# Modulus interaction of a small sphere with a screw dislocation

## 1. Question and premises

I want the energy by which a particle without misfit interacts with an elastic field merely because its stiffness differs from that of its host. The field will be that of a straight screw dislocation, and the worked case is an $\mathrm{Al_2O_3}$ dispersoid in Cu.

My premises are these.

- Strains are small and both phases are linear elastic. The stiffness is $C_0$ in the matrix and $C_1$ in the particle, which has volume $V$.
- The particle is perfectly bonded and has no eigenstrain. Without the external field, the body is free of stress.
- From section 3 on, both phases are isotropic. The matrix has shear modulus $\mu_0$ and Poisson ratio $\nu$, the particle has shear modulus $\mu_1$, and the particle is a sphere of radius $R$.
- The dislocation line lies outside the particle, at a distance $r$ from its centre, with $R\ll r$. I keep the leading order in $R/r$.

Conventions: $e_{ij}=\tfrac12(\partial_iu_j+\partial_ju_i)$ is the tensor strain, repeated indices are summed, and $e:e=e_{ij}e_{ij}$. The subscript or superscript 0 marks the state without the particle, in which matrix material fills $V$. The interaction energy $E$ is the energy with the particle minus the energy without it. A positive $E$ that falls with distance therefore means repulsion.

## 2. The energy theorem

### A dislocation as the source

I cut out a thin tube around the dislocation line and leave its surface free of traction. The outer surface of the body is held at the same displacements in both states. The displacement jumps by the same Burgers vector across the same cut surface in both states.

Let $u^0,e^0,\sigma^0$ be the fields without the particle and $u,e,\sigma$ those with it. The difference $w=u-u^0$ is continuous across the cut, since the two jumps cancel, and it vanishes on the outer surface.

Both stresses are free of divergence, and their tractions are continuous across the cut and across the particle surface. For $\tau=\sigma$ or $\tau=\sigma^0$ the divergence theorem gives

$$\int \tau:(e-e^0)\,dV=\oint (\tau n)\cdot w\,dS=0 .$$

The outer surface contributes nothing because $w=0$ there, the tube contributes nothing because $\tau n=0$ there, and the two faces of the cut cancel.

With $\tau=\sigma$, the energy of the state with the particle becomes

$$W=\tfrac12\int\sigma:e\,dV=\tfrac12\int\sigma:e^0\,dV .$$

With $\tau=\sigma^0$, the energy of the state without it becomes

$$W^0=\tfrac12\int\sigma^0:e^0\,dV=\tfrac12\int\sigma^0:e\,dV .$$

I subtract, and insert $\sigma=C\,e$ and $\sigma^0=C_0e^0$. By the symmetry of the stiffness, the integrand is $e^0:(C-C_0):e$. It vanishes wherever $C=C_0$, so that

$$\boxed{E=\tfrac12\int_V e^0:(C_1-C_0):e\,dV}$$

One factor is the undisturbed strain and the other is the true strain inside the particle. I have not assumed a small contrast.

### Dead loads as the source

Now let fixed tractions $T$ on the outer surface make the field, with no dislocation present. The energy that counts is the potential energy $\Pi=W-\oint T\cdot u\,dS$, which includes the loads.

In equilibrium $W=\tfrac12\oint T\cdot u\,dS$, so $\Pi=-\tfrac12\oint T\cdot u\,dS$. The divergence theorem also gives $\oint T\cdot u\,dS=\int\sigma^0:e\,dV$ and $\oint T\cdot u^0\,dS=\int\sigma:e^0\,dV$. Hence

$$\Pi-\Pi^0=-\tfrac12\int(\sigma^0:e-\sigma:e^0)\,dV=\tfrac12\int_Ve^0:(C_1-C_0):e\,dV .$$

The formula and its sign are the same as for the dislocation, provided that $E$ means the potential energy including the loads.

### A check on a bar

I test the sign and the factor on a bar of unit cross-section and length $L$, stretched to a mean strain $\epsilon$ and held at its ends. A segment of length $\ell$ has modulus $C_1$ and the rest has $C_0$. The stress is uniform and equals $\epsilon LK$, with

$$K=\left[\frac{L-\ell}{C_0}+\frac{\ell}{C_1}\right]^{-1}.$$

The stored energy changes by $\tfrac12\epsilon^2L(LK-C_0)$. From the definition of $K$,

$$LK-C_0=K\left(L-\frac{C_0}{K}\right)=K\ell\left(1-\frac{C_0}{C_1}\right).$$

The strain in the segment is $e=\epsilon LK/C_1$. The energy change is therefore $\tfrac12\,\ell\,\epsilon\,(C_1-C_0)\,e$, as the theorem states.

### A slowly varying field

For $R\ll r$ I replace $e^0$ over the particle by its value at the centre. A sphere in a uniform field has a uniform inner strain $e^{\rm in}$, which section 3 shows for the case of shear. The theorem becomes

$$E=\frac V2\,e^0:(C_1-C_0):e^{\rm in}.$$

Since the problem is linear, $e^{\rm in}$ is proportional to the amplitude of $e^0$. Thus $E$ is quadratic in the field, and reversing the sign of the field leaves it unchanged.

## 3. The strain inside the sphere

### Trial fields

I need the answer for a traceless $e^0$, because the screw dislocation has no dilatation. I put the origin at the centre of the sphere, write $\rho=|x|$, and define

$$a_i=e^0_{ij}x_j,\qquad q=e^0_{ij}x_ix_j .$$

A uniform displacement and a uniform rotation may be added to every field without changing the strain, and I drop them.

Two decaying solutions of the elastic equations are at hand. The first comes from Kelvin's solution for a point force in an isotropic medium, which is proportional to $(3-4\nu)\delta_{ij}/\rho+x_ix_j/\rho^3$. I apply $-e^0_{jk}\partial_k$ to it and use $e^0_{jj}=0$:

$$w_i=2(1-2\nu)\frac{a_i}{\rho^3}+3\frac{q\,x_i}{\rho^5}.$$

From here on $w$ denotes this field. Derivatives of a solution again solve the equations away from the origin, so $w$ does.

The second is the gradient of the harmonic function $q/\rho^5$:

$$v_i=2\frac{a_i}{\rho^5}-5\frac{q\,x_i}{\rho^7}.$$

It has zero divergence and zero Laplacian, so it also solves the equations.

My trial solution is

$$u=\gamma a\quad(\rho<R),\qquad u=a+PR^3w+QR^5v\quad(\rho>R).$$

It has the required strain $e^0$ far away and the uniform strain $\gamma e^0$ inside. Three numbers have to satisfy four conditions, two on displacement and two on traction.

### Tractions

On a sphere around the origin the normal is $x/\rho$. With $\lambda_0=2\mu_0\nu/(1-2\nu)$, the traction $t$ of a displacement $u$ in the matrix obeys

$$\rho\,t_i=\lambda_0x_i\,\partial_ju_j+\mu_0\left[x_j\partial_ju_i-u_i+\partial_i(x_ju_j)\right],$$

because $x_j\partial_iu_j=\partial_i(x_ju_j)-u_i$.

For $u=a$ the divergence is zero, and $\rho t=2\mu_0a$.

For $u=w$ I collect three facts.

- The divergence is $\partial_jw_j=-6(1-2\nu)q/\rho^5$. It comes from the first term of $w$, since the second term has none.
- The field is homogeneous of degree $-2$, so $x_j\partial_jw_i=-2w_i$.
- The radial product is $x_jw_j=(5-4\nu)q/\rho^3$, with gradient $(5-4\nu)(2a_i/\rho^3-3qx_i/\rho^5)$.

The coefficient of $a_i/\rho^3$ in $\rho t_i/\mu_0$ is then $-6(1-2\nu)+2(5-4\nu)=4(1+\nu)$. The coefficient of $qx_i/\rho^5$ is $-12\nu-9-3(5-4\nu)=-24$. Hence

$$\rho\,t_i[w]=\mu_0\left[4(1+\nu)\frac{a_i}{\rho^3}-24\frac{qx_i}{\rho^5}\right].$$

For $u=v$ the degree is $-4$. Also $x_jv_j=-3q/\rho^5$, whose gradient is $-3v_i$. The bracket adds up to $(-4-1-3)v_i$, so

$$\rho\,t_i[v]=-8\mu_0v_i=\mu_0\left[-16\frac{a_i}{\rho^5}+40\frac{qx_i}{\rho^7}\right].$$

### Matching at the surface

At $\rho=R$ I compare the coefficients of $a_i$ and of $qx_i/R^2$. Displacement gives

$$\gamma=1+2(1-2\nu)P+2Q,\qquad 0=3P-5Q .$$

Traction gives

$$2\mu_1\gamma=\mu_0\left[2+4(1+\nu)P-16Q\right],\qquad 0=-24P+40Q .$$

The last condition repeats $Q=3P/5$. The four conditions are therefore compatible, and the assumption of a uniform inner strain is consistent. Inserting $Q$ leaves

$$\gamma=1+\tfrac45(4-5\nu)P,\qquad \frac{\mu_1}{\mu_0}\gamma=1-\tfrac25(7-5\nu)P .$$

I introduce the contrast $D=\mu_1/\mu_0-1$ and subtract the first equation from the second:

$$D\gamma=-\tfrac15\left[2(7-5\nu)+4(4-5\nu)\right]P=-6(1-\nu)P .$$

Putting $P=-D\gamma/[6(1-\nu)]$ back into the first equation yields $\gamma=1-\beta D\gamma$, that is

$$\boxed{\gamma=\frac1{1+\beta D},\qquad \beta=\frac{2(4-5\nu)}{15(1-\nu)}}$$

For positive definite stiffness the elastic solution is unique up to a rigid motion, so this trial solution is the solution. The bulk modulus of the sphere has dropped out, because the inner strain has no trace.

### Energy in a shear field

For a traceless strain, $(C_1-C_0):e^{\rm in}=2(\mu_1-\mu_0)\gamma e^0$. The energy is

$$E=V\mu_0\,\frac{D}{1+\beta D}\;e^0:e^0 .$$

## 4. The same energy from the far field

I want a check that does not use the inner strain. The theorem can be written as $E=\tfrac12\int_V(\sigma:e^0-\sigma^0:e)\,dV$. The divergence theorem turns this into

$$E=\tfrac12\oint(t\cdot u^0-t^0\cdot u)\,dS$$

over the surface of the sphere. Between that surface and any larger concentric one, both states have stiffness $C_0$, so $\sigma:e^0=\sigma^0:e$ there. I may therefore move the integral outward through the uniform-field solution.

The undisturbed part $a$ of $u$ cancels in the integrand. The $v$ part gives an integrand falling as $\rho^{-4}$ against an area growing as $\rho^2$, so it vanishes in the limit of large $\rho$. The $w$ part remains. With $a$ and $q$ evaluated at the unit vector $n=x/\rho$, it gives

$$t\cdot u^0-t^0\cdot u=\frac{\mu_0PR^3}{\rho^2}\left[12\nu\,a\cdot a-30\,q^2\right].$$

The averages over directions follow from isotropy: $\langle a\cdot a\rangle=\tfrac13e^0:e^0$ and $\langle q^2\rangle=\tfrac2{15}e^0:e^0$. Multiplying by the area $4\pi\rho^2$ and by one half, I obtain

$$E=-8\pi(1-\nu)\,\mu_0PR^3\;e^0:e^0 .$$

Inserting $P$ gives $\tfrac{4\pi}3R^3\mu_0D\gamma\,e^0:e^0$, which is the energy found at the end of section 3.

## 5. The screw dislocation

Let the line run along $z$, with displacement $u_z=b\theta/2\pi$, where $\theta$ is the angle around the line. I let the tube radius go to zero and the outer surface recede, so that the sphere sits in an unbroken, unbounded matrix. The strain components that remain at a distance $r$ are

$$e_{\theta z}=e_{z\theta}=\frac{b}{4\pi r}.$$

Both count in the contraction, so

$$e^0:e^0=2\left(\frac b{4\pi r}\right)^2=\frac{b^2}{8\pi^2r^2}.$$

The trace is zero, as section 3 requires. Therefore

$$\boxed{E(r)=\frac{\mu_0b^2V}{8\pi^2r^2}\;\frac{D}{1+\beta D}}$$

The radial force on the sphere, counted positive away from the line, is

$$F=-\frac{dE}{dr}=\frac{2E}{r}.$$

## 6. Sign and limits

The derivative $d\beta/d\nu=-2/[15(1-\nu)^2]$ is negative. Between $\nu=-1$ and $\nu=\tfrac12$, $\beta$ falls from $\tfrac35$ to $\tfrac25$. Since $D\ge-1$, the denominator $1+\beta D$ is positive. So $E$ has the sign of $D$: a sphere that is stiffer in shear is repelled by the line, and a softer one is attracted.

The factor $D/(1+\beta D)$ has the derivative $1/(1+\beta D)^2$ with respect to $D$, so it rises steadily with the contrast. Its limit for a rigid sphere is $1/\beta$.

For a void, $\mu_1=0$ and $D=-1$. The inner strain then means the uniform continuation of the surface displacement. From

$$1-\beta=\frac{15(1-\nu)-2(4-5\nu)}{15(1-\nu)}=\frac{7-5\nu}{15(1-\nu)}$$

I get

$$\left.\frac{D}{1+\beta D}\right|_{D=-1}=-\frac{15(1-\nu)}{7-5\nu}.$$

## 7. What the finite radius does at weak contrast

The field at the sphere is not quite uniform. For a weak contrast I can include its variation. To first order in $C_1-C_0$, the theorem lets me replace $e$ by $e^0$ inside the particle. The leading result is then multiplied by $g$, which is the mean of $1/\varrho^2$ over the sphere times $r^2$. Here $\varrho$ is the distance of a point from the line.

A slice of the sphere normal to the line is a disc of radius $c<r$. Its integral, in polar coordinates $(s,\phi)$ about the disc's centre, is

$$\int_0^c\!s\,ds\int_0^{2\pi}\!\frac{d\phi}{r^2+s^2+2rs\cos\phi}=\int_0^c\frac{2\pi s\,ds}{r^2-s^2}=-\pi\ln\left(1-\frac{c^2}{r^2}\right).$$

At height $z$ the disc has $c^2=R^2-z^2$. With $k=R/r$ and $\zeta=z/r$, integration over the slices gives

$$g=-\frac{3}{4k^3}\int_{-k}^{k}\ln(1-k^2+\zeta^2)\,d\zeta=\frac{3}{k^3}\left[k-\sqrt{1-k^2}\,\arcsin k\right].$$

Expansion in $k$ gives $g=1+\tfrac25k^2+\dots$. At weak contrast the first correction to the leading energy is thus of second order in $R/r$.

## 8. Illustration: an alumina dispersoid in copper

I model both solids as isotropic, using the average of the stiffness tensor over all crystal orientations. This average keeps the two invariants $S=C_{ijij}$ and $T=C_{iijj}$. For an isotropic solid with Lamé constants $\lambda$ and $\mu$ they are $S=3\lambda+12\mu$ and $T=9\lambda+6\mu$. Hence

$$\mu=\frac{3S-T}{30},\qquad K=\frac T9 ,$$

where $K$ is now the bulk modulus. In contracted notation,

$$S=C_{11}+C_{22}+C_{33}+2(C_{44}+C_{55}+C_{66}),$$
$$T=C_{11}+C_{22}+C_{33}+2(C_{12}+C_{13}+C_{23}).$$

For corundum I use $C_{22}=C_{11}$, $C_{23}=C_{13}$, $C_{55}=C_{44}$ and $C_{66}=(C_{11}-C_{12})/2$. The constant $C_{14}$ does not enter these sums.

The compiled constants, in GPa, are:

| Solid | $C_{11}$ | $C_{12}$ | $C_{44}$ | $C_{33}$ | $C_{13}$ |
|---|---|---|---|---|---|
| Cu | 168.3 | 121.2 | 75.7 | $=C_{11}$ | $=C_{12}$ |
| $\mathrm{Al_2O_3}$ | 497.4 | 162.8 | 146.8 | 500.9 | 116 |

The Cu values are from Blaschke (room temperature). For $\mathrm{Al_2O_3}$, $C_{11}$ is from Liu 2023 and the others are from Oses 2018, with no temperature stated.

The averages are $\mu_0=$ 54.8 GPa for the matrix and $\mu_1=$ 166 GPa for the particle. The bulk modulus of the matrix is 137 GPa, and $\nu=(3K-2\mu_0)/[2(3K+\mu_0)]$ gives $\nu=$ 0.323. It follows that

- $D=$ 2.02,
- $\beta=$ 0.470,
- $D/(1+\beta D)=$ 1.04.

For the dislocation I take an assumed Burgers vector of length $b=$ 0.25 nm. The sphere has an assumed radius $R=$ 5 nm, and its centre lies at an assumed distance $r=$ 20 nm from the line. The boxed formula of section 5 gives

$$E=0.368\ \mathrm{eV},\qquad F=\frac{2E}{r}=0.0368\ \mathrm{eV/nm}.$$

The model dispersoid is repelled. A void of the same radius at the same place would have $E=$ −0.669 eV and would be attracted.

The plot below shows the factor $D/(1+\beta D)$, which sets the sign and strength of $E$, against $\mu_1/\mu_0$, with $\nu$ fixed at the copper value 0.323. The weak-contrast form $D$ touches the full curve at equal moduli and lies above it on both sides, so it underestimates the attraction of a soft sphere and overestimates the repulsion of a stiff one. For the dispersoid it gives 2.02 instead of 1.04.

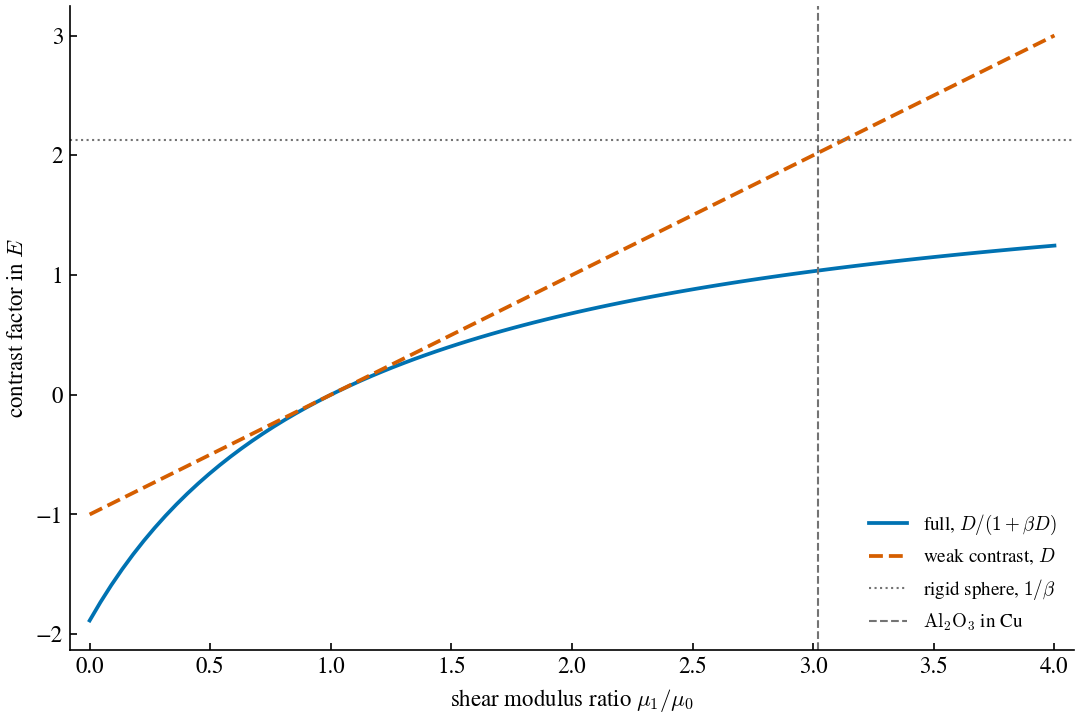

For this geometry the weak-contrast factor of section 7 is $g=$ 1.026. The contrast here exceeds one, so I do not apply $g$ to $E$. The energy quoted is the leading-order result for the isotropic, misfit-free model.